# Dark state of the lambda system: margin comments on a three-level model

**The model and its phases.** A model point defect in a semiconductor has two ground sublevels $|1\rangle$, $|3\rangle$ and one optically excited level $|2\rangle$, with energies $E_1,E_3<E_2$. Decay is left out. The pump field P couples 1 to 2 alone, and the Stokes field S couples 3 to 2 alone:
$$\langle 2|V|1\rangle=\hbar\Omega_P\cos\omega_Pt,\qquad \langle 2|V|3\rangle=\hbar\Omega_S\cos(\omega_St+\varphi),\qquad \Omega_P,\Omega_S\ge 0 .$$
Two-photon resonance means $E_1+\hbar\omega_P=E_3+\hbar\omega_S$. The detuning is defined by $\hbar\Delta=E_2-E_1-\hbar\omega_P$. Write the amplitudes of levels 1, 2, 3 as $c_1,c_2,c_3$ times $e^{-iE_1t/\hbar}$, $e^{-i(E_1/\hbar+\omega_P)t}$, $e^{-iE_3t/\hbar}$. Dropping the terms that oscillate at twice the optical frequencies (the rotating-wave approximation, RWA) gives, in the order 1, 2, 3,
$$H=\frac{\hbar}{2}\begin{pmatrix}0&\Omega_P&0\\ \Omega_P&2\Delta&\Omega_Se^{-i\varphi}\\ 0&\Omega_Se^{i\varphi}&0\end{pmatrix}.$$
The relative phase $\varphi$ below belongs to this rotating frame. In the laboratory frame, the phase of level 3 relative to level 1 contains the further term $-(E_3-E_1)t/\hbar$.

**Why one eigenvalue is zero at any detuning.** Set $\Omega=\sqrt{\Omega_P^2+\Omega_S^2}>0$, $\Omega_P=\Omega\sin\theta$ and $\Omega_S=\Omega\cos\theta$, with $0\le\theta\le\pi/2$. Define
$$|D\rangle=\cos\theta|1\rangle-e^{i\varphi}\sin\theta|3\rangle,\qquad |B\rangle=\sin\theta|1\rangle+e^{i\varphi}\cos\theta|3\rangle .$$
The two paths into $|2\rangle$ cancel for $|D\rangle$, because $\Omega_P\cos\theta-\Omega_S\sin\theta=0$. Hence $H|D\rangle=0$. The remaining two states form a closed block:
$$H|B\rangle=\tfrac{\hbar\Omega}{2}|2\rangle,\qquad H|2\rangle=\hbar\Delta|2\rangle+\tfrac{\hbar\Omega}{2}|B\rangle .$$
Its characteristic equation, $E^2-\hbar\Delta E-\hbar^2\Omega^2/4=0$, gives
$$E_\pm=\frac{\hbar}{2}\left(\Delta\pm\sqrt{\Delta^2+\Omega^2}\right).$$

**The gap that matters.** Since $E_-<0<E_+$, the dark level lies between the other two, and its distance to the nearer one is
$$\frac{\hbar}{2}\left(\sqrt{\Delta^2+\Omega^2}-|\Delta|\right).$$
Take the assumed angular frequencies $\Omega=$ 0.3 ns$^{-1}$ and $\Delta=$ 0.4 ns$^{-1}$. Then $E_+/\hbar=$ 0.450 ns$^{-1}$ and $E_-/\hbar=$ −0.0500 ns$^{-1}$. The gap divided by $\hbar$ is 0.0500 ns$^{-1}$, against 0.150 ns$^{-1}$ at $\Delta=0$. Detuning leaves the dark state unchanged but narrows the gap that protects it.

**What couples the dark state to the rest.** Let $\varphi$ be constant and $\theta$ vary. Then $|\dot D\rangle=-\dot\theta|B\rangle$ and $|\dot B\rangle=\dot\theta|D\rangle$. For $|\psi\rangle=d|D\rangle+b|B\rangle+c|2\rangle$ the Schrödinger equation becomes
$$\dot d=-\dot\theta\,b,\qquad \dot b=\dot\theta\,d-\tfrac{i\Omega}{2}c,\qquad \dot c=-\tfrac{i\Omega}{2}b-i\Delta c .$$
The dark amplitude changes through $\dot\theta$ alone.

**Switching the fields on and off.** At $\theta=0$ the dark state is $|1\rangle$, so S can be raised first without disturbing a system prepared in $|1\rangle$. At the end of a fractional transfer both fields go to zero and the gap closes. If they fall with fixed ratio and phase, then $\dot\theta=0$ and $\dot d=0$, so the dark population survives the closing gap, however fast the fields fall.

**A closed solution with moving fields.** Take $\Delta=0$, constant $\Omega$, and $\theta=\omega t$ from $0$ to $\theta_f=\omega T$. With $W=\sqrt{\omega^2+\Omega^2/4}$ and the initial state $|1\rangle$, the three equations give
$$d=1-\frac{\omega^2}{W^2}(1-\cos Wt),\quad b=\frac{\omega}{W}\sin Wt,\quad c=-\frac{i\Omega\omega}{2W^2}(1-\cos Wt).$$
This follows from $\ddot b=-W^2b$ with $b(0)=0$ and $\dot b(0)=\omega$, and then by integrating $\dot d=-\omega b$ and $\dot c=-i\Omega b/2$.

**Where adiabatic following appears.** The solution has $0\le 1-d\le 2\omega^2/W^2$, so the population missing from the dark state obeys
$$1-d^2\le 2(1-d)\le\frac{4\omega^2}{W^2}\le\frac{16\,\theta_f^2}{(\Omega T)^2}.$$
At fixed $\theta_f$ it vanishes as $\Omega T\to\infty$. The final state then tends to $\cos\theta_f|1\rangle-e^{i\varphi}\sin\theta_f|3\rangle$. Thus $\theta_f=\pi/2$ gives full transfer, $-e^{i\varphi}|3\rangle$, while $\theta_f=\pi/4$ gives the equal superposition $(|1\rangle-e^{i\varphi}|3\rangle)/\sqrt2$.

**Perfect arrival is no proof of adiabatic following.** When $WT=2\pi n$ with a positive integer $n$, the solution returns to $d=1$ at a finite duration,
$$T_n=\frac{2}{\Omega}\sqrt{4\pi^2n^2-\theta_f^2}.$$
On the way, $|2\rangle$ is populated. With $r=\omega/W=\theta_f/(2\pi n)$, its peak population is $4r^2(1-r^2)$, reached first at $Wt=\pi$. By contrast, a full sweep with $WT=\pi$ lasts 18.1 ns and ends with $d=1/2$, a dark population of 1/4.

The table uses the assumed $\Omega$. Its last column repeats each sweep with the assumed nonzero $\Delta$, by exponentiating the constant matrix given in the next comment.

| Target | $n$ | $T_n$ (ns) | Peak population of level 2, $\Delta=0$ | Final dark population missing, $\Delta=0$ | Final dark population missing, $\Delta\ne0$ |
|---|---|---|---|---|---|
| full, $\theta_f=\pi/2$ | 1 | 40.6 | 0.234 | 0 | 0.652 |
| full, $\theta_f=\pi/2$ | 20 | 838 | 6.25 × 10⁻⁴ | 0 | 0.00355 |
| equal, $\theta_f=\pi/4$ | 1 | 41.6 | 0.0615 | 0 | 0.312 |
| equal, $\theta_f=\pi/4$ | 20 | 838 | 1.56 × 10⁻⁴ | 0 | 9.34 × 10⁻⁴ |

The short sweeps owe their perfect arrival to a completed rotation, which the detuning spoils. In the long sweeps the missing population stays below one percent at either detuning.

The plot below shows the dark population missing at the end of a full sweep, $\theta_f=\pi/2$, against its duration $T$, with $\Omega=$ 0.3 ns$^{-1}$ held fixed, for $\Delta=0$ and $\Delta=$ 0.4 ns$^{-1}$. At $\Delta=0$ the curve touches zero at the marked $T_1$ and again at each later $T_n$, while the detuned curve still stands at 0.652 at $T_1$. Towards long sweeps both curves become small, and there the arrival no longer depends on hitting a particular duration.

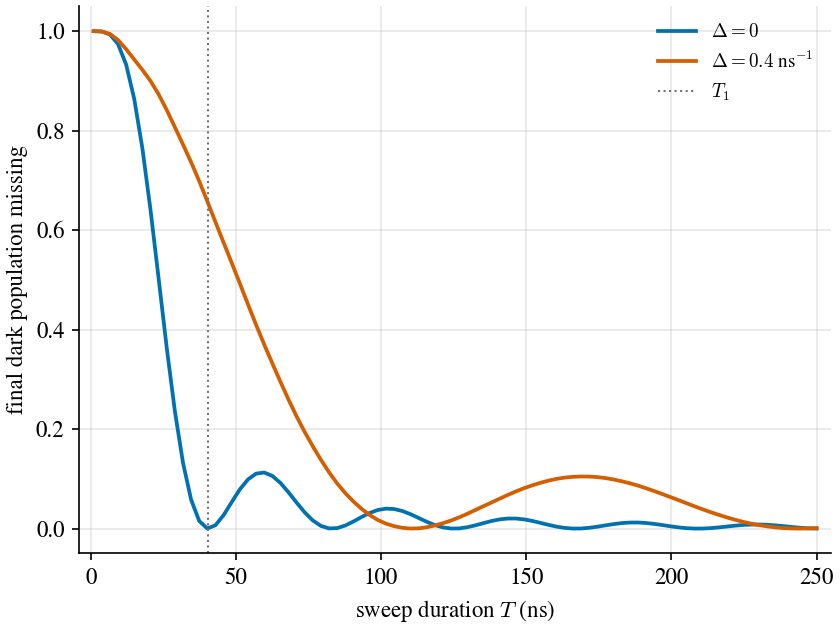

**The slow limit with detuning.** For constant $\omega,\Omega,\Delta$, the amplitudes $(d,b,c)$ evolve by $e^{-iMt}$ with
$$M=\begin{pmatrix}0&-i\omega&0\\ i\omega&0&\Omega/2\\ 0&\Omega/2&\Delta\end{pmatrix}.$$
Its eigenvalues $x$ satisfy
$$x\left(x^2-\Delta x-\tfrac{\Omega^2}{4}\right)-\omega^2(x-\Delta)=0 .$$
As $\omega\to0$, the eigenvalue that starts from zero is $x=4\omega^2\Delta/\Omega^2$ to leading order. Its eigenvector tends to $|D\rangle$, because the zero eigenvalue is nondegenerate. Over $T=\theta_f/\omega$ the accumulated phase is $-xT=-4\omega\theta_f\Delta/\Omega^2$ to leading order, which also vanishes. Hence $d\to1$, in modulus and in phase.

**Comparison with the general statement.** Now let $\theta$ and $\varphi$ both follow a smooth path, traversed ever more slowly, with two-photon resonance kept in the frame used here and the gap bounded away from zero. The adiabatic theorem keeps the system in the dark state. Since $\langle D|\dot D\rangle=i\dot\varphi\sin^2\theta$ and the dark energy is zero, the limiting amplitude is
$$d=\exp\left(-i\int\sin^2\theta\,d\varphi\right).$$
The path therefore enters through an overall phase. Starting from $|1\rangle$ at $\theta=0$, the final physical state is fixed by the final ratio $\Omega_P/\Omega_S=\tan\theta_f$ and the final relative phase $\varphi_f$. The three-level sweep is the case $d\varphi=0$, for which the overall phase is zero as well.